\section*{Time to solid solubility under a supply-limited vapour flux}

\subsection*{Statement}

Silicon fills the half-space $x\ge 0$ and contains no dopant at $t=0$. From then on a vapour delivers a constant flux $F$ of dopant atoms per unit area and time through the surface $x=0$. The dopant diffuses with a constant diffusivity $D$, and its solubility limit at the process temperature is $C_{\mathrm{sol}}$. While the surface is below this limit, every arriving atom enters the silicon. The surface concentration is then
\begin{equation}
C_s(t)=2F\sqrt{\frac{t}{\pi D}} ,
\label{eq:cs}
\end{equation}
and it reaches the solubility limit at
\begin{equation}
t^{*}=\frac{\pi D\,C_{\mathrm{sol}}^{2}}{4F^{2}} .
\label{eq:tstar}
\end{equation}
The dose, meaning the number of dopant atoms per unit area in the silicon, is at that moment
\begin{equation}
Q^{*}=Ft^{*}=\frac{\pi D\,C_{\mathrm{sol}}^{2}}{4F} .
\label{eq:qstar}
\end{equation}
If the surface stays at $C_{\mathrm{sol}}$ afterwards, the silicon takes up the smaller flux
\begin{equation}
J(t)=\frac{2F}{\pi}\arcsin\sqrt{\frac{t^{*}}{t}} ,\qquad t\ge t^{*}.
\label{eq:after}
\end{equation}

Problem 1 obtains $F$ from the gas, Problems 2 and 3 prove the first three formulas, Problem 4 compares them with a surface that is saturated from the start, and Problem 5 proves the fourth. Problem 6 applies the chain to phosphorus from dilute PH$_3$ in hydrogen at 950 $^\circ$C.

\subsection*{Problem 1: the flux that the gas can supply}

A carrier gas at total pressure $p$ and temperature $T$ contains a small mole fraction $y$ of a dopant molecule that carries one dopant atom. A stagnant gas layer of thickness $\delta$ separates the well-mixed gas from the silicon. The layer is at uniform $T$ and $p$, its concentration profile is steady, and the molecule crosses it by diffusion with constant gas diffusivity $D_g$. The surface captures every molecule that reaches it. Find $F$.

\paragraph{Solution.} The supply-limited flux is
\begin{equation}
F=\frac{D_g}{\delta}\,\frac{y\,p}{k_BT} .
\label{eq:supply}
\end{equation}

\emph{Proof.} Let $z$ be the distance from the silicon surface into the gas and $n(z)$ the number of dopant molecules per unit volume. In the steady state no molecules accumulate in the layer, so $D_g\,n''(z)=0$ and $n$ is linear in $z$. The ideal-gas law sets its outer value,
\begin{equation}
n(\delta)=n_g=\frac{y\,p}{k_BT} .
\end{equation}
If the gas next to the silicon has the concentration $n_s$, the flux towards the silicon is
\begin{equation}
D_g\,\frac{dn}{dz}=\frac{D_g\,(n_g-n_s)}{\delta} .
\label{eq:layer}
\end{equation}
Complete capture means $n_s=0$, which gives (\ref{eq:supply}).

Since $n_s$ cannot be negative, (\ref{eq:layer}) also shows that $F$ is the largest steady flux that the layer can carry. It contains no property of the silicon. It therefore stays constant while the surface concentration in the silicon rises, as long as capture remains complete.

\subsection*{Problem 2: the profile and its surface value}

For the constant flux $F$ into initially undoped silicon, find the concentration $C(x,t)$ and the surface concentration $C_s(t)$.

\paragraph{Solution.} With the scaled depth $u=x/(2\sqrt{Dt})$ the profile is
\begin{equation}
C(x,t)=2F\sqrt{\frac{t}{\pi D}}\;e^{-u^{2}}-\frac{Fx}{D}\,\mathrm{erfc}(u) ,
\label{eq:profile}
\end{equation}
where
\begin{equation}
\mathrm{erfc}(u)=\frac{2}{\sqrt{\pi}}\int_u^{\infty}e^{-s^{2}}\,ds .
\end{equation}
At $x=0$ the second term vanishes and the first one is (\ref{eq:cs}).

\emph{Proof.} The concentration obeys $\partial C/\partial t=D\,\partial^2C/\partial x^2$. Differentiating this equation with respect to $x$ and multiplying by $-D$ shows that the flux $j=-D\,\partial C/\partial x$ obeys the same equation. Its conditions are simple: $j=F$ at the surface, $j=0$ at $t=0$, and $j\to0$ at great depth. The bounded solution is
\begin{equation}
j(x,t)=F\,\mathrm{erfc}(u) .
\label{eq:flux}
\end{equation}
It satisfies the diffusion equation because both sides give the same function,
\begin{equation}
\frac{\partial}{\partial t}\,\mathrm{erfc}(u)
=\frac{u\,e^{-u^{2}}}{\sqrt{\pi}\,t}
=D\,\frac{\partial^{2}}{\partial x^{2}}\,\mathrm{erfc}(u) .
\end{equation}
It satisfies the conditions because $\mathrm{erfc}(0)=1$ and $\mathrm{erfc}(u)\to0$ for $u\to\infty$.

The concentration vanishes at great depth, so it follows from the flux by integration from there:
\begin{equation}
C(x,t)=\frac{1}{D}\int_x^{\infty}j(x',t)\,dx'
=2F\sqrt{\frac{t}{D}}\int_u^{\infty}\mathrm{erfc}(s)\,ds .
\end{equation}
Integration by parts gives
\begin{equation}
\int_u^{\infty}\mathrm{erfc}(s)\,ds=\frac{e^{-u^{2}}}{\sqrt{\pi}}-u\,\mathrm{erfc}(u) ,
\end{equation}
and inserting $u=x/(2\sqrt{Dt})$ in the last term yields (\ref{eq:profile}).

By (\ref{eq:flux}) the slope $\partial C/\partial x=-j/D$ is negative at every depth. The concentration is therefore highest at the surface, and the surface is the first place to reach any given limit.

\subsection*{Problem 3: time, dose and mean depth at saturation}

Find the time $t^{*}$ at which the surface reaches $C_{\mathrm{sol}}$, the dose $Q^{*}$ at that time, and the mean depth $\bar{x}^{*}$ of the atoms then present. State how the three depend on $F$.

\paragraph{Solution.} The time and the dose are (\ref{eq:tstar}) and (\ref{eq:qstar}), and the mean depth is
\begin{equation}
\bar{x}^{*}=\frac{2D\,C_{\mathrm{sol}}}{3F} .
\label{eq:depth}
\end{equation}
Doubling the flux divides the time by four and halves both the dose and the mean depth.

\emph{Proof.} Setting $C_s(t^{*})=C_{\mathrm{sol}}$ in (\ref{eq:cs}) and squaring gives
\begin{equation}
C_{\mathrm{sol}}^{2}=\frac{4F^{2}t^{*}}{\pi D} ,
\end{equation}
which rearranges to (\ref{eq:tstar}). Every atom that arrived before $t^{*}$ is in the silicon, so the dose is $Ft^{*}$, which is (\ref{eq:qstar}).

For the mean depth, define the first moment $M(t)=\int_0^{\infty}x\,C\,dx$. The diffusion equation and integration by parts give
\begin{equation}
\frac{dM}{dt}=D\int_0^{\infty}x\,\frac{\partial^{2}C}{\partial x^{2}}\,dx
=-D\int_0^{\infty}\frac{\partial C}{\partial x}\,dx=D\,C_s(t) .
\end{equation}
The boundary term $x\,\partial C/\partial x$ vanishes at both ends. Integrating (\ref{eq:cs}) over time and dividing by the dose $Ft$ gives
\begin{equation}
\bar{x}(t)=\frac{M(t)}{Ft}=\frac{4}{3}\sqrt{\frac{Dt}{\pi}} .
\end{equation}
From (\ref{eq:tstar}), $\sqrt{Dt^{*}/\pi}=D\,C_{\mathrm{sol}}/(2F)$, and this turns the mean depth into (\ref{eq:depth}).

The dose falls with rising flux because the faster supply saturates the surface before the atoms have moved as deep. The flux is doubled, but it lasts a quarter of the time.

\subsection*{Problem 4: comparison with a surface saturated from the start}

Suppose instead that the surface is held at $C_{\mathrm{sol}}$ from $t=0$. Find the flux $J_h(t)$ that the silicon then takes up and the time $t_c$ at which $J_h$ has fallen to $F$. Is $t_c$ the time at which the supply-limited surface saturates? Compare the doses of the two cases at $t^{*}$.

\paragraph{Solution.} The flux into the held surface is
\begin{equation}
J_h(t)=C_{\mathrm{sol}}\sqrt{\frac{D}{\pi t}} ,
\label{eq:held}
\end{equation}
and it equals $F$ at
\begin{equation}
t_c=\frac{D\,C_{\mathrm{sol}}^{2}}{\pi F^{2}}=\frac{4}{\pi^{2}}\,t^{*} .
\label{eq:cross}
\end{equation}
This is earlier than $t^{*}$, so equating the two fluxes does not give the saturation time. At $t^{*}$ the supply-limited dose is $\pi/4$ of the dose under the held surface.

\emph{Proof.} Problem 2 showed that $\mathrm{erfc}(u)$ solves the diffusion equation with surface value 1 and initial value 0. The held-surface profile is therefore $C_{\mathrm{sol}}\,\mathrm{erfc}(u)$. Its slope at $x=0$ is $-C_{\mathrm{sol}}/\sqrt{\pi Dt}$, and multiplication by $-D$ gives (\ref{eq:held}). Setting $J_h(t_c)=F$ gives the first form of (\ref{eq:cross}), and division by (\ref{eq:tstar}) gives the second.

The dose under the held surface is
\begin{equation}
Q_h(t)=\int_0^{t}J_h(t')\,dt'=2C_{\mathrm{sol}}\sqrt{\frac{Dt}{\pi}} .
\end{equation}
At $t^{*}$ this equals $D\,C_{\mathrm{sol}}^{2}/F$, and the ratio of (\ref{eq:qstar}) to it is $\pi/4$.

The two times differ because the two silicon slices have different histories. Up to $t_c$ the held surface has taken more than $F$ at every moment. The supply-limited slice has received less dopant by then, and its surface is still at the fraction $\sqrt{t_c/t^{*}}=2/\pi$ of the limit.

\subsection*{Problem 5: uptake after saturation}

The supply continues after $t^{*}$, and the surface stays at $C_{\mathrm{sol}}$. Find the flux $J(t)$ into the silicon and the dose $Q(t)$ for $t\ge t^{*}$. Show that the gas can sustain this flux.

\paragraph{Solution.} The flux is (\ref{eq:after}), and the dose is
\begin{equation}
Q(t)=\frac{2F}{\pi}\left[t\arcsin\sqrt{\frac{t^{*}}{t}}+\sqrt{t^{*}(t-t^{*})}\right] .
\label{eq:doseafter}
\end{equation}
The flux starts at $F$ and then decreases, so it stays within the capacity of the gas layer.

\emph{Proof.} The diffusion equation is linear. A surface history that starts from zero is a sum of small steps $dC_s$ made at times $t'$, and by (\ref{eq:held}) each step adds the flux $dC_s\sqrt{D/[\pi(t-t')]}$ at the later time $t$. Hence
\begin{equation}
J(t)=\sqrt{\frac{D}{\pi}}\int_0^{t}\frac{dC_s}{dt'}\,\frac{dt'}{\sqrt{t-t'}} .
\label{eq:duhamel}
\end{equation}
Before $t^{*}$ the surface follows $C_s=C_{\mathrm{sol}}\sqrt{t'/t^{*}}$, which is (\ref{eq:cs}) written with $t^{*}$. After $t^{*}$ it is constant and contributes nothing. The integral therefore ends at $t^{*}$:
\begin{equation}
J(t)=\frac{C_{\mathrm{sol}}}{2}\sqrt{\frac{D}{\pi t^{*}}}\int_0^{t^{*}}\frac{dt'}{\sqrt{t'(t-t')}} .
\end{equation}
The substitution $t'=t\sin^{2}\theta$ turns the integrand into $2\,d\theta$, so the integral equals $2\arcsin\sqrt{t^{*}/t}$. By (\ref{eq:tstar}) the factor $C_{\mathrm{sol}}\sqrt{D/(\pi t^{*})}$ equals $2F/\pi$, and (\ref{eq:after}) follows.

At $t=t^{*}$ the arcsine is $\pi/2$ and $J=F$. For larger $t$ its argument falls, so $J<F$. By (\ref{eq:layer}) the layer carries such a smaller flux with a positive concentration $n_s=n_g(1-J/F)$ next to the silicon.

To confirm the dose, differentiate (\ref{eq:doseafter}). The derivative of $t\arcsin\sqrt{t^{*}/t}$ is
\begin{equation}
\arcsin\sqrt{\frac{t^{*}}{t}}-\frac{1}{2}\sqrt{\frac{t^{*}}{t-t^{*}}} ,
\end{equation}
and the derivative of $\sqrt{t^{*}(t-t^{*})}$ cancels the second term. What remains is $J(t)$. At $t=t^{*}$ the bracket equals $\pi t^{*}/2$, so $Q=Ft^{*}$, as (\ref{eq:qstar}) requires.

\subsection*{Problem 6: phosphorus from dilute PH$_3$ in hydrogen}

A silicon wafer is exposed to PH$_3$ in hydrogen at 950 $^\circ$C and a total pressure of 10⁵ Pa. The PH$_3$ mole fraction is 5 × 10⁻⁸, and the exposure lasts 1200 s. The model takes these assumed parameters: a gas diffusivity $D_g$ of 5 cm$^2$/s, a stagnant layer $\delta$ of 1 cm, a constant phosphorus diffusivity $D$ of 10⁻¹⁴ cm$^2$/s, and a solubility limit $C_{\mathrm{sol}}$ of 3 × 10²⁰ cm$^{-3}$. The premises of Problems 1 to 5 hold.

(a) Find the flux, the saturation time, and the dose and mean depth at saturation. (b) Find the dose at the end of the exposure. (c) Find the mole fraction at which the surface saturates just as the exposure ends.

\paragraph{Solution.} In this model the surface saturates after 323 s with a dose of 4.77 × 10¹⁴ cm$^{-2}$. The full exposure gives 1.12 × 10¹⁵ cm$^{-2}$. Saturation at the end of the exposure needs a mole fraction of 2.59 × 10⁻⁸.

\emph{Part (a).} With the zero of the Celsius scale at 273.15 K, the absolute temperature is 1223.15 K, and the PH$_3$ concentration in the well-mixed gas is 2.96 × 10¹¹ cm$^{-3}$. Each molecule brings one phosphorus atom, so (\ref{eq:supply}) gives a flux of 1.48 × 10¹² cm$^{-2}$ s$^{-1}$. Equations (\ref{eq:tstar}), (\ref{eq:qstar}) and (\ref{eq:depth}) then give the middle row of the table. The other rows repeat the calculation with half and with twice the mole fraction.

\begin{center}
\begin{tabular}{llll}
\hline
$y$ & $t^{*}$ (s) & $Q^{*}$ (cm$^{-2}$) & $\bar{x}^{*}$ (nm) \\
\hline
2.5 × 10⁻⁸ & 1290 & 9.55 × 10¹⁴ & 27.0 \\
5.0 × 10⁻⁸ & 323 & 4.77 × 10¹⁴ & 13.5 \\
1.0 × 10⁻⁷ & 80.6 & 2.39 × 10¹⁴ & 6.75 \\
\hline
\end{tabular}
\end{center}

Equating $F$ with the flux into a held surface would have given 131 s instead of 323 s, the error identified in Problem 4.

\emph{Part (b).} The exposure outlasts $t^{*}$, so the dose follows from (\ref{eq:doseafter}) and not from the product of flux and time. The result, 1.12 × 10¹⁵ cm$^{-2}$, is a fraction 0.629 of that product. At the end of the exposure the silicon takes up a fraction 0.347 of the flux that the gas layer could carry.

\emph{Part (c).} The flux is proportional to $y$, and $t^{*}$ is proportional to $1/F^{2}$. With $t_p$ for the exposure time, the required mole fraction is
\begin{equation}
y_p=y\sqrt{\frac{t^{*}}{t_p}} ,
\end{equation}
which is 2.59 × 10⁻⁸. The dose is then the product of the reduced flux and the full exposure time, 9.21 × 10¹⁴ cm$^{-2}$. With any smaller mole fraction the surface remains below $C_{\mathrm{sol}}$ throughout the exposure, and the dose is proportional to the PH$_3$ supply. With any larger one the surface saturates before the end, and part of the supply capacity goes unused.

The dose at the end of the 1200 s exposure is plotted against the PH$_3$ mole fraction, with the temperature, the total pressure and the assumed parameters held at the values above. Up to $y_p$ it coincides with the full supply $Ft_p$. Beyond $y_p$ it falls below that line and approaches the dose under a surface held at $C_{\mathrm{sol}}$ from the start.

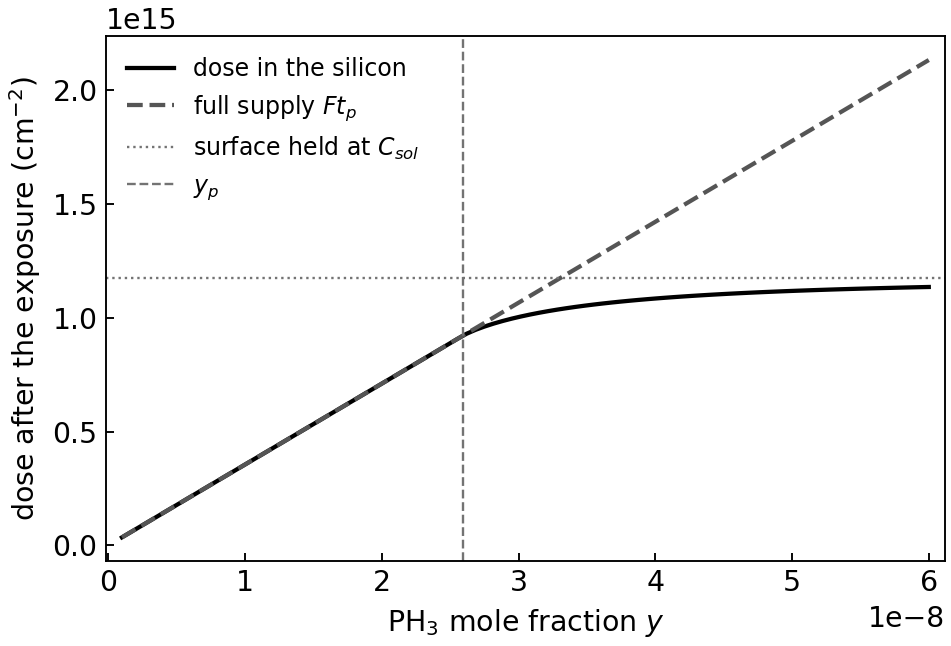

